## Appendix: Response of silicon emission in clamped oxidation

**Question.** A silicon layer oxidizes with its lateral dimensions fixed while its height grows by the free linear factor $r^{1/3}$. Here $r$ is the stress-free volume per SiO₂ unit divided by the volume $\Omega$ per silicon atom. How does the fraction $f$ of silicon that must leave the layer respond to a change in $r$, in the clamping or in the retained pressure? The reference is a quartz-like model oxide with an assumed $r_0$ = 1.88.

### Volume balance

We assume that emitted atoms take up no volume in the layer, that all remaining atoms oxidize, and that the network rearranges until no shear stress is left. The oxide is linearly elastic with bulk modulus $K$ and may retain a pressure $p$, positive in compression.

Let both lateral dimensions stretch by $\lambda$ and the height by $\mu r^{1/3}$. A layer of initially $N$ atoms then offers the volume $N\Omega\lambda^2\mu r^{1/3}$, and its oxide occupies $(1-f)N\Omega r(1-p/K)$. Equating the two gives, for $0\le f<1$,

$$f=1-\frac{\lambda^2\mu\,r^{-2/3}}{1-p/K}.\tag{1}$$

Since $N$ cancels, the layer thickness has no effect. The clamped, fully relieved state has $\lambda=\mu=1$ and $p=0$, so

$$f=1-r^{-2/3}.\tag{2}$$

The reference emits $f_0$ = 0.344 and retains $s_0=1-f_0$ = 0.656.

We assign the model the compiled 298 K stiffnesses of quartz (Xie 2023): $C_{11}$ = 86.79, $C_{12}$ = 6.986, $C_{13}$ = 11.75 and $C_{33}$ = 105.49 GPa. Under pressure, the strains across and along the trigonal axis obey $(C_{11}+C_{12})\varepsilon_1+C_{13}\varepsilon_3=-p$ and $2C_{13}\varepsilon_1+C_{33}\varepsilon_3=-p$. With $2\varepsilon_1+\varepsilon_3=-p/K$,

$$K=\frac{C_{33}(C_{11}+C_{12})-2C_{13}^2}{C_{11}+C_{12}+2C_{33}-4C_{13}},$$

which is 37.3 GPa.

### Prediction by reasoning

The retained fraction is the available volume per original atom divided by the volume of one oxide unit. Each relative change in this quotient therefore shifts $f$ oppositely, with weight $s_0$.

- **Bulkier oxide.** Demand grows as $r$ but space as $r^{1/3}$, so emission rises: $\Delta f\approx\tfrac23s_0\,\Delta r/r_0$.
- **Lateral yielding.** Space opens in two directions, so emission falls: $\Delta f\approx-2s_0\,\Delta\lambda$.
- **Changed height.** Space changes in one direction: $\Delta f=-s_0\,\Delta\mu$. Extra height lowers emission, and a rigid lid, $\mu=r_0^{-1/3}$, raises it.
- **Retained pressure.** Compressed units need less room, so emission falls: $\Delta f\approx-s_0\,p/K$.

### Calculation

Each row changes one parameter from the reference and evaluates Eq. (1).

| Change | Predicted $\Delta f$ | Calculated $\Delta f$ | New $f$ |
|---|---|---|---|
| $r$ = 2.25 | 0.0861 | 0.0741 | 0.418 |
| $\lambda$ = 1.02 | -0.0263 | -0.0265 | 0.317 |
| $\mu$ = 1.1 | -0.0656 | -0.0656 | 0.278 |
| Rigid lid, $\mu$ = 0.810 | 0.1246 | 0.1246 | 0.468 |
| $p$ = 0.5 GPa | -0.0088 | -0.0089 | 0.335 |

All predicted signs hold. Equation (1) is linear in $\mu$, so both height predictions coincide with the calculation. It is concave in $r$, $\lambda$ and $p$, so the linear estimates overstate the rise with $r$ and understate the two reductions.

The plot below shows $f$ against $r$ at $p=0$ for the clamped, fully relieved state, $\lambda=\mu=1$, together with its linear estimate, which touches the curve at $r_0$ = 1.88 and lies above it elsewhere. A rigid lid, $\mu=r^{-1/3}$, raises emission over the whole range, while lateral yielding to $\lambda$ = 1.02 or extra height with $\mu$ = 1.1 lowers it, each with the other factor held at 1. In every case a bulkier oxide emits more silicon.

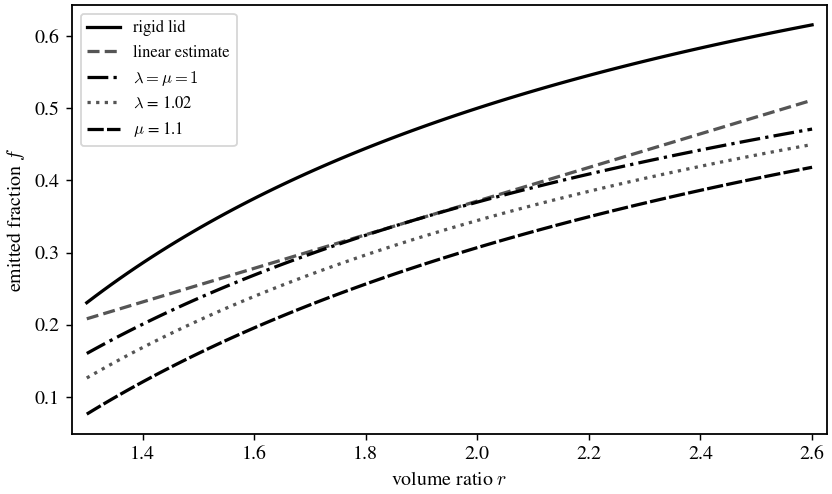

In this model, matching the tabulated lateral relief by compression takes $p=K(1-\lambda^{-2})$ = 1.45 GPa. At zero pressure, emission vanishes for $\lambda=r_0^{1/3}$ = 1.23, which is free isotropic expansion, or for $\mu=r_0^{2/3}$ = 1.52, where the height takes up the whole volume ratio.